Dear colleague,

The first derivation in this letter is wrong. It finds that a smooth ripple shared by the antimony and the gallium of a compensated silicon layer relaxes with the arithmetic mean of the two diffusivities. For concentrations far above the intrinsic carrier density the correct coefficient is the harmonic mean. The premises and equations of section 1 are sound and serve both the wrong derivation and the mended one; the lines of the wrong attempt carry the letter W.

1. Premises and linear equations

Take a layer 0 ≤ x ≤ w at a uniform temperature T, containing donors (antimony) at concentration Nd and acceptors (gallium) at concentration Na. I assume that every dopant atom is dissolved and singly ionised, with charge +q for a donor and −q for an acceptor, q being the elementary charge. The dopants are dilute, form neither pairs nor precipitates, and have mobilities tied to their diffusivities Dd and Da by the Einstein relation. Native point defects stay in local equilibrium, so that at fixed T each diffusivity is a function of the local electron density. No dopant crosses the two faces of the layer, and the electric field vanishes there.

Electrons and holes are in equilibrium and obey Boltzmann statistics. Let φ be the electrostatic potential, measured from its value in intrinsic material, and let ψ = qφ/(kB T), with kB the Boltzmann constant. The carrier densities are then n = ni exp(ψ) and p = ni exp(−ψ), where ni is the intrinsic density. With a prime for ∂/∂x, the dopant fluxes by diffusion and drift are

Jd = −Dd (Nd′ + Nd ψ′),   Ja = −Da (Na′ − Na ψ′),   (1)

and conservation of atoms gives ∂Nd/∂t = −Jd′ and ∂Na/∂t = −Ja′. I impose quasineutrality, n − p = Nd − Na, for which section 5 derives the condition. It fixes the potential through

2 ni sinh ψ = Nd − Na.   (2)

The reference state is uniform and fully compensated: Nd = Na = C, ψ = 0 and n = p = ni. Disturb it by writing Nd = C + u and Na = C + v, with |u| and |v| much less than C and with |u − v| much less than ni. The brackets in (1) are of first order in the disturbance, so the dependence of the diffusivities on electron density enters the fluxes at second order. From here on Dd and Da are therefore constants, equal to their values at n = ni, however large C is.

Define

s = (u + v)/2,   r = (u − v)/2,   G = 1 + C/ni.

Here s is the part of the disturbance common to both dopants, and r is their imbalance: 2qr is the net charge density of the dopant ions, which the carriers screen. To first order (2) gives ψ = r/ni. The combinations that drive the fluxes become u + Cψ = s + G r and v − Cψ = s − G r, and the conservation laws read

∂u/∂t = Dd (s″ + G r″),   ∂v/∂t = Da (s″ − G r″).   (3)

I take gallium as the faster dopant, Da > Dd, and write the arithmetic mean, the half difference and the harmonic mean as

Dm = (Dd + Da)/2,   Δ = (Da − Dd)/2,   Dh = 2 Dd Da/(Dd + Da).

Since Dm² − Δ² = Dd Da, they are related by

Dh = Dd Da/Dm = Dm − Δ²/Dm.   (4)

Half the sum and half the difference of the two equations (3) are

∂s/∂t = Dm s″ − Δ G r″,   (5)

∂r/∂t = −Δ s″ + Dm G r″.   (6)

The conditions at the faces admit disturbances proportional to cos(kx), with k a positive whole multiple of π/w. By a mode I mean a solution in which s and r are both proportional to cos(kx) exp(−D k² t). I call D its diffusivity; its relaxation rate is D k². Inserting this form in (5) and (6) shows that the two mode diffusivities are the eigenvalues of the matrix M, acting on the column (s, r), with

first row (Dm, −Δ G),   second row (−Δ, Dm G).   (7)

2. The wrong attempt

Let C be much larger than ni, so that G is large. In (6) the imbalance has its own coefficient Dm G, which far exceeds the coefficient Δ of the other term. An imbalance comparable with s therefore relaxes quickly, as a charge mode with

D(charge) ≈ Dm G ≈ (Dd + Da) C/(2 ni).   (W1)

When this transient is over, r is no larger than the term −Δ s″ can sustain against the fast relaxation. Since Δ is less than Dm,

r is of order s/G or smaller, and r/s → 0 as G → ∞.   (W2)

The argument now runs as follows. Donors and acceptors have become equal everywhere, so they carry no net charge, so there is no field, and r may be struck out of (5):

∂s/∂t = Dm s″.   (W3)

The remaining, neutral mode then has

D(neutral) = (Dd + Da)/2.   (W4, wrong)

This answer passes two checks. For equal diffusivities it returns their common value, as it must, because Δ = 0 uncouples (5) from (6). Also, the two diffusivities Dm G and Dm add up to the trace of M. Neither check tests the off-diagonal entries of M: they vanish in the first, and the trace does not contain them.

3. The symptom

Make the antimony immobile by setting Dd = 0, and start from a ripple with u = v. The first of equations (3) says that u does not change. Yet (W4) says that the ripple, antimony included, dies away with diffusivity Da/2. The attempt has flattened the profile of atoms that cannot move, and this gives it away.

What the equations require in this case follows from the second of (3). The gallium ripple changes until s − G r = 0, that is, until

v = u (G − 1)/(G + 1) = u C/(C + 2 ni),

and there it stops. For C much above ni the gallium keeps nearly the whole of its ripple, held in place by the field of the fixed donors. The slow diffusivity must therefore vanish with Dd, which the arithmetic mean does not do.

The same fault shows when both dopants move. The product of the two eigenvalues must equal the determinant,

det M = G (Dm² − Δ²) = G Dd Da,   (8)

whereas the attempt gives the product G Dm². That is too large by the factor Dm²/(Dd Da), which exceeds 1 for unequal diffusivities. The factor does not contain G, so raising the concentration cannot remove the discrepancy.

In your data the fault can appear as a negative diffusivity. Suppose that you know Da, measure the slow diffusivity Ds, and solve (W4) for the antimony value, obtaining 2 Ds − Da. Section 5 proves that Ds < Dh, so

2 Ds − Da < 2 Dh − Da = Da (3 Dd − Da)/(Dd + Da).

Your inferred antimony diffusivity would be negative whenever Da is at least three times Dd.

4. The faulty line

The faulty line is (W3). Lines (W1) and (W2) hold at leading order, but r enters (5) multiplied by G, and a quantity of order s/G multiplied by G is of order s. The attempt let r tend to zero while ignoring that its coefficient tends to infinity.

To find the lost term, consider a mode whose diffusivity stays finite as G grows. In (6) the left side is then smaller than the term Dm G r″ by a factor of order 1/G, so the two terms on the right must cancel at leading order. For a cosine ripple this means

G r ≈ (Δ/Dm) s.   (9)

The term struck out of (5) is thus −(Δ²/Dm) s″, of the same order in G as the term that was kept. Restoring it and using (4) gives

∂s/∂t ≈ (Dm − Δ²/Dm) s″ = Dh s″.   (10)

The lost term is the drift in the field. By (9), Cψ = (G − 1) r tends to (Δ/Dm) s, so the potential is positive at a crest of the ripple. Gallium leaves the crest faster than antimony does, and the resulting excess of donors sets up a field that pushes the positive antimony ions outward and holds the negative gallium ions back. The potential is of order s/C, but it acts on C ions of each kind per unit volume, so the drift fluxes stay finite as C grows. At leading order (1) becomes

Jd ≈ −Dd (1 + Δ/Dm) s′ = −Dh s′,

Ja ≈ −Da (1 − Δ/Dm) s′ = −Dh s′.

The two fluxes are equal, which is what keeps u and v together. With no field they would be −Dd s′ and −Da s′, and their difference would destroy the equality u = v on which (W3) was built.

You can also reach (10) without finding the field. Divide each of equations (3) by its own diffusivity before adding them, and the terms in G cancel:

(1/Dd) ∂u/∂t + (1/Da) ∂v/∂t = 2 s″.

No large factor multiplies r in this equation, so putting u ≈ v ≈ s is now legitimate. It gives (1/Dd + 1/Da) ∂s/∂t ≈ 2 s″, which is (10) again. The quantities to be averaged are the reciprocals of the diffusivities.

5. The mended derivation

I now keep both equations and make no assumption about the size of C/ni. The characteristic polynomial of (7) is

P(D) = (Dm − D)(Dm G − D) − Δ² G = D² − Dm (1 + G) D + G Dd Da.   (11)

Its roots are the fast and the slow diffusivity,

Df = [Dm (1 + G) + R]/2,   Ds = [Dm (1 + G) − R]/2,

R = √[Dm² (G − 1)² + 4 Δ² G] = Df − Ds.   (12)

Both roots are real, and both are positive because their sum and product are positive. Every cosine disturbance therefore decays, with the two rates Df k² and Ds k². For C → 0 we have G = 1 and R = 2Δ, and the roots reduce to Da and Dd, those of two independent dopants.

The slow root can be bracketed. Using (4) in (11) gives P(Dh) = −Δ² Dh/Dm, which is negative, so Dh lies between the roots. The sum of the roots divided by their product gives 1/Ds + 1/Df = (1 + G)/(G Dh), so 1/Ds is less than this quantity. Together these statements yield

Dh G/(G + 1) < Ds < Dh.   (13)

Hence Ds tends to Dh as G grows. Since Dh < 2 Dd, the field cannot raise the slow diffusivity to twice that of the slower dopant, however fast the other one is.

For the approach to the limit, write Df = Dm (1 + G) − Ds and Ds = G Dd Da/Df. These combine into Ds = Dh/[1 + (1 − Ds/Dm)/G]. On the right, 1 − Ds/Dm tends to Δ²/Dm² by (4), so

Ds = Dh [1 − Δ²/(Dm² G) + O(1/G²)],

Df = Dm G + Δ²/Dm + O(1/G).

For C much above ni the leading terms are the result we want:

Df ≈ (Dd + Da) C/(2 ni),   Ds ≈ 2 Dd Da/(Dd + Da).   (14)

The eigenvectors justify the names of the modes. The second row of M gives, for the slow mode,

r/s = Δ/(Dm G − Ds).   (15)

This tends to zero as Δ/(Dm G), confirming (W2) and (9): the slow mode is neutral in the sense that u/v tends to 1. The first row gives, for the fast mode, s/r = −Δ G/(Df − Dm), which tends to −Δ/Dm. In that limit u/v = −Dd/Da. The two dopants deviate in opposite directions, so the fast mode carries net ionic charge, and each dopant takes a share in removing it proportional to its diffusivity.

Now let the layer start with u = v = A cos(kx), so that r = 0. Write Es = exp(−Ds k² t) and Ef = exp(−Df k² t). The sum of the two modes that meets this initial condition is

s = A cos(kx) [(Df − Dm) Es + (Dm − Ds) Ef]/R,

r = A cos(kx) Δ (Es − Ef)/R,   (16)

with u = s + r and v = s − r. Differentiating at t = 0 gives ∂s/∂t = −Dm k² s. The arithmetic mean is therefore the initial decay coefficient of a ripple prepared without any field. The field builds up over a time of order 1/(Df k²), and once Ef has died away relative to Es the decay is governed by Ds.

It remains to state when (2) may be used. With ε the permittivity of the layer, Poisson's equation is ε φ″ = −q (Nd − Na + p − n). Its linear form is

L² ψ″ = ψ − r/ni,   L² = ε kB T/(2 q² ni),   (17)

where L is the intrinsic Debye length. A cosine ripple has ψ = r/[ni (1 + k² L²)], so (3) and the roots (12) keep their form with G replaced by 1 + C/[ni (1 + k² L²)]. Quasineutrality thus requires k² L² ≪ 1. The result (14) rests on this condition, on C ≫ ni, and on the premises of section 1, including the smallness of the disturbance.

6. The size of the error for antimony and gallium

Take a silicon layer of thickness w = 1000 nm at 1150 °C, with each dopant at C = 5 × 10¹⁹ cm⁻³. For this temperature I assume the round model values ni = 10¹⁹ cm⁻³, Dd = 10⁻¹³ cm²/s for antimony and Da = 10⁻¹² cm²/s for gallium. The numbers below belong to this model, with both dopants fully dissolved and ionised, and are not measured properties of the material. The parameters give C/ni = 5.0 and G = 6.0. I use the longest ripple, k = π/w, with an initial amplitude A = 5 × 10¹⁷ cm⁻³.

First check the premises. The amplitude is 1.0 percent of C, and by (16) the imbalance |u − v| stays below 2AΔ/R, which is 0.013 times ni. For the relative permittivity I take the compiled value 11.7 (Ioffe Institute, room temperature) and assume that it holds at the anneal temperature. Then L = 2.0 nm and k² L² = 3.9 × 10⁻⁵. The replacement of G that follows from (17) lowers Ds by the fraction 3.6 × 10⁻⁶ and Df by the fraction 2.9 × 10⁻⁵, so I keep the quasineutral values.

For the slow mode the three candidates are:

Wrong, from (W4): Dm = 5.50 × 10⁻¹³ cm²/s.
Limit for large C/ni, from (14): Dh = 1.82 × 10⁻¹³ cm²/s.
Full root, from (12): Ds = 1.63 × 10⁻¹³ cm²/s.

The arithmetic mean is too large by a factor of 3.38, and it breaks the bound of 2 Dd. The harmonic mean exceeds the full root by 12 percent, the price of using the limit at this finite C/ni. The slow relaxation time 1/(Ds k²) is 6230 s, where the attempt predicts 1840 s.

The faulty line can be seen in these numbers. By (15) the slow mode has r/s = 0.143, which might tempt you to drop r, but G r/s = 0.861. The discarded term of (5) cancels 70 percent of the term that was kept.

The fast root is Df = 3.69 × 10⁻¹² cm²/s, with a relaxation time of 275 s. Because the attempt has the right trace, its value Dm G falls short of Df by the same absolute amount, Dm − Ds, by which it overestimates the slow root. For the fast mode that is an error of 11 percent. The leading form in (14), which also replaces G by C/ni, is 25 percent too low.

The following rows vary C/ni in the model at fixed Dd and Da. The second and fourth columns compare the full roots with the limits (14), and the third is the error factor of the wrong attempt.

C/ni     Ds/Dh     Dm/Ds     Df/[(Dd + Da) C/(2 ni)]
1     0.725     4.175     2.760
5     0.895     3.380     1.341
20     0.969     3.123     1.084
100     0.993     3.045     1.017

The second and fourth columns approach 1. The third approaches

Dm/Dh = (Dd + Da)²/(4 Dd Da) = 3.025,

and by (13) it stays above this value at every concentration.

The full root Ds is compared with the harmonic and arithmetic means in the figure, as a function of C/ni at fixed Dd = 10⁻¹³ cm²/s and Da = 10⁻¹² cm²/s. It rises from the antimony value Dd at low concentration and approaches Dh from below, reaching 89 percent of that limit at the marked C/ni = 5.0 of our layer. The arithmetic mean Dm lies far above it throughout, so no choice of concentration rescues (W4).

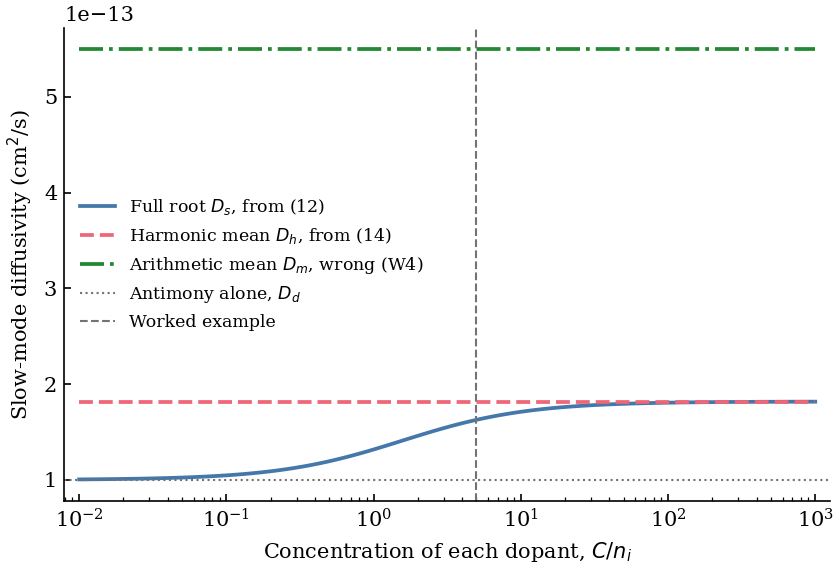

For an anneal of 3600 s, the attempt predicts that both dopants retain the fraction 0.142 of their initial ripple. Equations (16) give 0.571 for antimony and 0.428 for gallium, so the common part s retains 0.499, which is 3.52 times the prediction. To bring s down to a tenth of its initial amplitude, the attempt would have you anneal for 4240 s, whereas (16) requires 1.36 × 10⁴ s.

Finally, suppose that your measurement returned the model's Ds and that you used the known Da to infer the antimony diffusivity. Solving (W4) would give 2 Ds − Da = −6.75 × 10⁻¹³ cm²/s, a negative value. Solving the harmonic mean in (14) would give Ds Da/(2 Da − Ds) = 8.86 × 10⁻¹⁴ cm²/s, which is 11 percent too low. The condition P(Ds) = 0 is linear in Dd, so at finite C/ni you can solve it directly:

Dd = Ds [(1 + G) Da − 2 Ds]/[2 G Da − (1 + G) Ds].

This returns 1.00 × 10⁻¹³ cm²/s, the antimony diffusivity with which the model began.